Tunnelling front in trap-to-channel erase: response of the threshold decay

Question

An MNOS (metal–nitride–oxide–silicon) cell has a tunnel oxide of thickness t_ox = 1.5 nm under a thick nitride whose traps hold electrons. During an erase of duration t the electrons tunnel to the channel. How do the threshold loss L and its rate per decade, S = dL/d(log₁₀ t), respond to (a) a thicker tunnel oxide, (b) a thicker nitride, (c) an added blocking oxide, (d) a higher electron density, (e) deeper traps and (f) a longer erase?

Result

Depth x runs from the oxide–nitride interface towards the gate. The nitride has thickness t_N, permittivity ε_N and an initially uniform density n of trapped electrons. A blocking oxide under the gate has thickness t_b and permittivity ε_b; in the MNOS cell t_b = 0. Permittivities are absolute, and q is the elementary charge. Let a trap at depth x empty with the time constant

τ(x) = τ₀ exp(2κ_ox t_ox + 2κ_N x) = τ₁ exp(x/λ),  (1)

where κ_ox and κ_N are the decay constants of the wave function in oxide and nitride, τ₁ = τ₀ exp(2κ_ox t_ox) and λ = 1/(2κ_N). Empty and filled traps are then separated by a front at

x_f = [ln(t/τ₀) − 2κ_ox t_ox]/(2κ_N) = λ ln(t/τ₁).  (2)

The front advances by λ ln 10 per decade. Its mean position is x_e = x_f + γλ, with Euler's constant γ = 0.577. Put D = t_N + t_b ε_N/ε_b. For t ≫ τ₁ and t_N − x_f ≫ λ,

L = (qn/ε_N)[D x_e − x_e²/2 − π²λ²/12],  (3)

S = (ln 10) qn [t_b/ε_b + (t_N − x_e)/ε_N]/(2κ_N) = (ln 10) qnλ(D − x_e)/ε_N.  (4)

Thus S is the charge released per unit area and decade, qnλ ln 10, times the lever arm D − x_e, divided by ε_N. Change (a) lowers L and raises S. Changes (b), (c) and (d) raise both. Change (e) lowers L, and lowers S if the nitride is thick enough. Change (f) raises L and lowers S.

Premises

The stack is one-dimensional. All traps lie at one energy Φ_N below the nitride conduction band, and the oxide barrier is Φ_ox = Φ_N + Δ, where Δ is the conduction-band offset. The barriers are taken as rectangular, with heights unaffected by bias and stored charge. With tunnelling masses m_N and m_ox,

κ_N = √(2m_N Φ_N)/ħ,  κ_ox = √(2m_ox Φ_ox)/ħ.

The WKB tunnelling factor exp(−2∫κ dx) and a constant attempt time τ₀ then give (1). The erase bias is taken to provide empty silicon states at the energy of every trap. No electron is recaptured, moves between traps or leaves through the gate, and no holes enter.

Proof

The fraction f of electrons remaining at depth x obeys df/dt = −f/τ(x), so

f = exp(−u),  u = t/τ(x) = exp[−(x − x_f)/λ].

The profile depends on x and t through x − x_f alone. It therefore moves rigidly according to (2), with a width of order λ.

At threshold the surface potential and charge of the silicon are fixed, and so is the field in the tunnel oxide. By Gauss's law a sheet of electrons with charge −qnf dx per unit area changes the electric displacement between itself and the gate by qnf dx. It raises the threshold by qnf w(x) dx, where

w(x) = t_b/ε_b + (t_N − x)/ε_N = (D − x)/ε_N.

Define W(x) = (Dx − x²/2)/ε_N, the integral of w from 0 to x. The initial threshold shift is V₀ = qnW(t_N), and the loss is

L = qn ∫(1 − f) w dx = qn ∫W (∂f/∂x) dx,

with both integrals running from 0 to t_N. The integration by parts drops a boundary term proportional to 1 − f(t_N), which is less than exp[−(t_N − x_f)/λ].

Now change the variable to u, so that x = x_f − λ ln u and the weight (∂f/∂x) dx becomes exp(−u) du. Extending the range to 0 < u < ∞ adds a weight exp(−t/τ₁) at one end and 1 − f(t_N) at the other; both vanish in the stated limits. With the weight exp(−u), the mean of ln u is −γ and the mean of (ln u)² is γ² + π²/6. Hence x has the mean x_e, and x² has the mean x_e² + π²λ²/6. Inserting these in W gives (3). Differentiating with dx_e/d(log₁₀ t) = λ ln 10 gives (4). A front idealised as a step at x_f gives (4) with x_f in place of x_e.

Reference cell

The following parameters are assumed, and all numerical results belong to this model: t_N = 30 nm, ε_N = 7.5 ε₀, n = 5 × 10¹⁸ cm⁻³, Φ_N = 1.0 eV, Δ = 1.0 eV, m_ox = 0.5 mₑ, m_N = 0.4 mₑ and τ₀ = 10⁻¹³ s. Here ε₀ is the vacuum permittivity and mₑ the electron mass.

They give κ_ox = 5.12 nm⁻¹, κ_N = 3.24 nm⁻¹, λ = 0.154 nm, τ₁ = 4.73 × 10⁻⁷ s and V₀ = 5.43 V. At t = 1 s the front is at x_f = 2.25 nm, with L_ref = 0.812 V and S_ref = 119 mV per decade. The step idealisation overestimates S by the fraction γλ/(D − x_e), here 0.32 %.

Prediction by reasoning

Each change is made alone, and the changed values are also assumed.

(a) The tunnel oxide grows by δ = 0.2 nm. The weight w does not contain t_ox, and every τ(x) is multiplied by exp(2κ_ox δ) = 7.76. The whole curve of L against log₁₀ t therefore moves later by 0.89 decades. At fixed t, L should fall by about that number times S_ref, or 0.11 V. The front lags by κ_ox δ/κ_N = 0.316 nm, which lengthens the lever arm and raises S by 1.1 %.

(b) The nitride thickness doubles at fixed n. The front is unchanged, but the released charge lies farther from the gate. S is multiplied by 2 + x_e/(t_N − x_e), with the original t_N, and L also slightly more than doubles. Since V₀ quadruples, the erased fraction L/V₀ is roughly halved.

(c) A blocking oxide with an assumed thickness t_b = 5 nm and an assumed permittivity ε_b = 3.9 ε₀ is added. The front is again unchanged, and the lever arm gains t_b ε_N/ε_b = 9.62 nm. S rises by 34.8 %, and L rises by qn x_e t_b/ε_b = 0.271 V.

(d) The density doubles. Equation (2) does not contain n, so L and S double. The front need travel about half as far to produce the loss L_ref. By (2), the time required is then of the order of the geometric mean √(τ₁t) = 7 × 10⁻⁴ s.

(e) The trap depth rises to an assumed 1.2 eV. Both decay constants grow, every τ(x) lengthens, and L falls. In S two effects compete: the advance per decade shrinks, while the retarded front has a longer lever arm. From dλ/dΦ_N = −λ/(2Φ_N) and dx_e/dΦ_N = −x_e/(2Φ_N) − λκ_ox t_ox/Φ_ox, equation (4) gives

d(ln S)/dΦ_N = −(D − D_c)/[2Φ_N(D − x_e)],

D_c = 2x_e + t_ox κ_ox Φ_N/(κ_N Φ_ox).

A small deepening lowers S for D > D_c and raises it for D < D_c. Here D_c = 5.86 nm, so the shorter advance wins. S/S_ref should lie a little above the factor by which λ shrinks, 0.913. L is nearly proportional to x_e and should fall by more than λ does, because τ₁ lengthens as well.

(f) The erase lasts three decades longer. The front advances by 3λ ln 10 = 1.07 nm towards the gate, so S falls by 3.9 %. L grows by a little less than 3S_ref = 0.356 V.

Calculation

Equations (2) to (4) give x_e, L and S for each case. The time t* needed to reach the reference loss follows by solving (3) for the front position x*:

x* = D − √[D² − 2ε_N L_ref/(qn) − π²λ²/6],  t* = τ₁ exp(x*/λ − γ).

Case | x_e (nm) | L (V) | S (mV per decade) | S/S_ref | t* (s)
Reference | 2.34 | 0.812 | 118.6 | 1 | 1
(a) thicker oxide | 2.02 | 0.706 | 119.9 | 1.011 | 7.76
(b) doubled nitride | 2.34 | 1.66 | 247.2 | 2.084 | 4.11 × 10⁻⁴
(c) blocking oxide | 2.34 | 1.08 | 159.8 | 1.348 | 0.0208
(d) doubled density | 2.34 | 1.62 | 237.2 | 2.000 | 4.43 × 10⁻⁴
(e) deeper traps | 2.03 | 0.709 | 109.5 | 0.923 | 8.98
(f) longer erase | 3.40 | 1.16 | 114.0 | 0.961 | 1

The smallest ratio of t or t* to τ₁ in the table is 870, and the smallest value of (t_N − x_f)/λ is 170, so both conditions of (3) and (4) are met. The calculated values confirm the predicted signs and sizes. Of the five changes to the cell, the thicker tunnel oxide alters S least, yet it multiplies the erase time by 7.76.

The loss grows almost linearly with log₁₀ t in the figure, which shows (3) for the reference cell and for each of the changes (a) to (e) made alone; each curve has the slope S and crosses the line L_ref = 0.812 V at its time t*. The thicker oxide shifts the reference curve later by 0.89 decades, while the deeper traps both delay and flatten it. The blocking oxide steepens the curve, and the doubled nitride and doubled density give nearly the same curve, with about twice the reference slope.

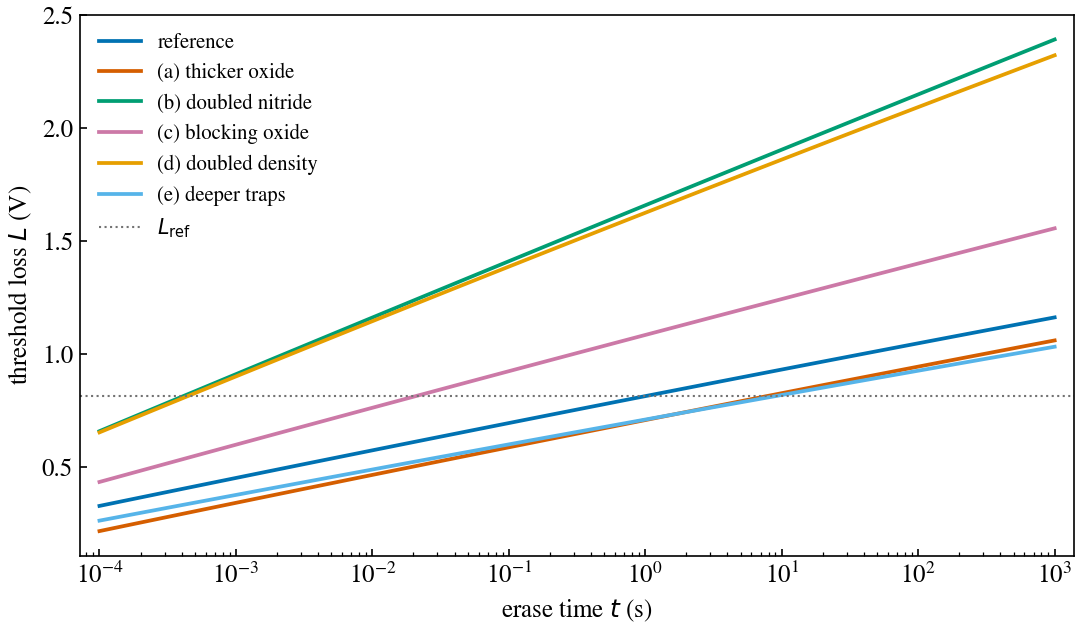

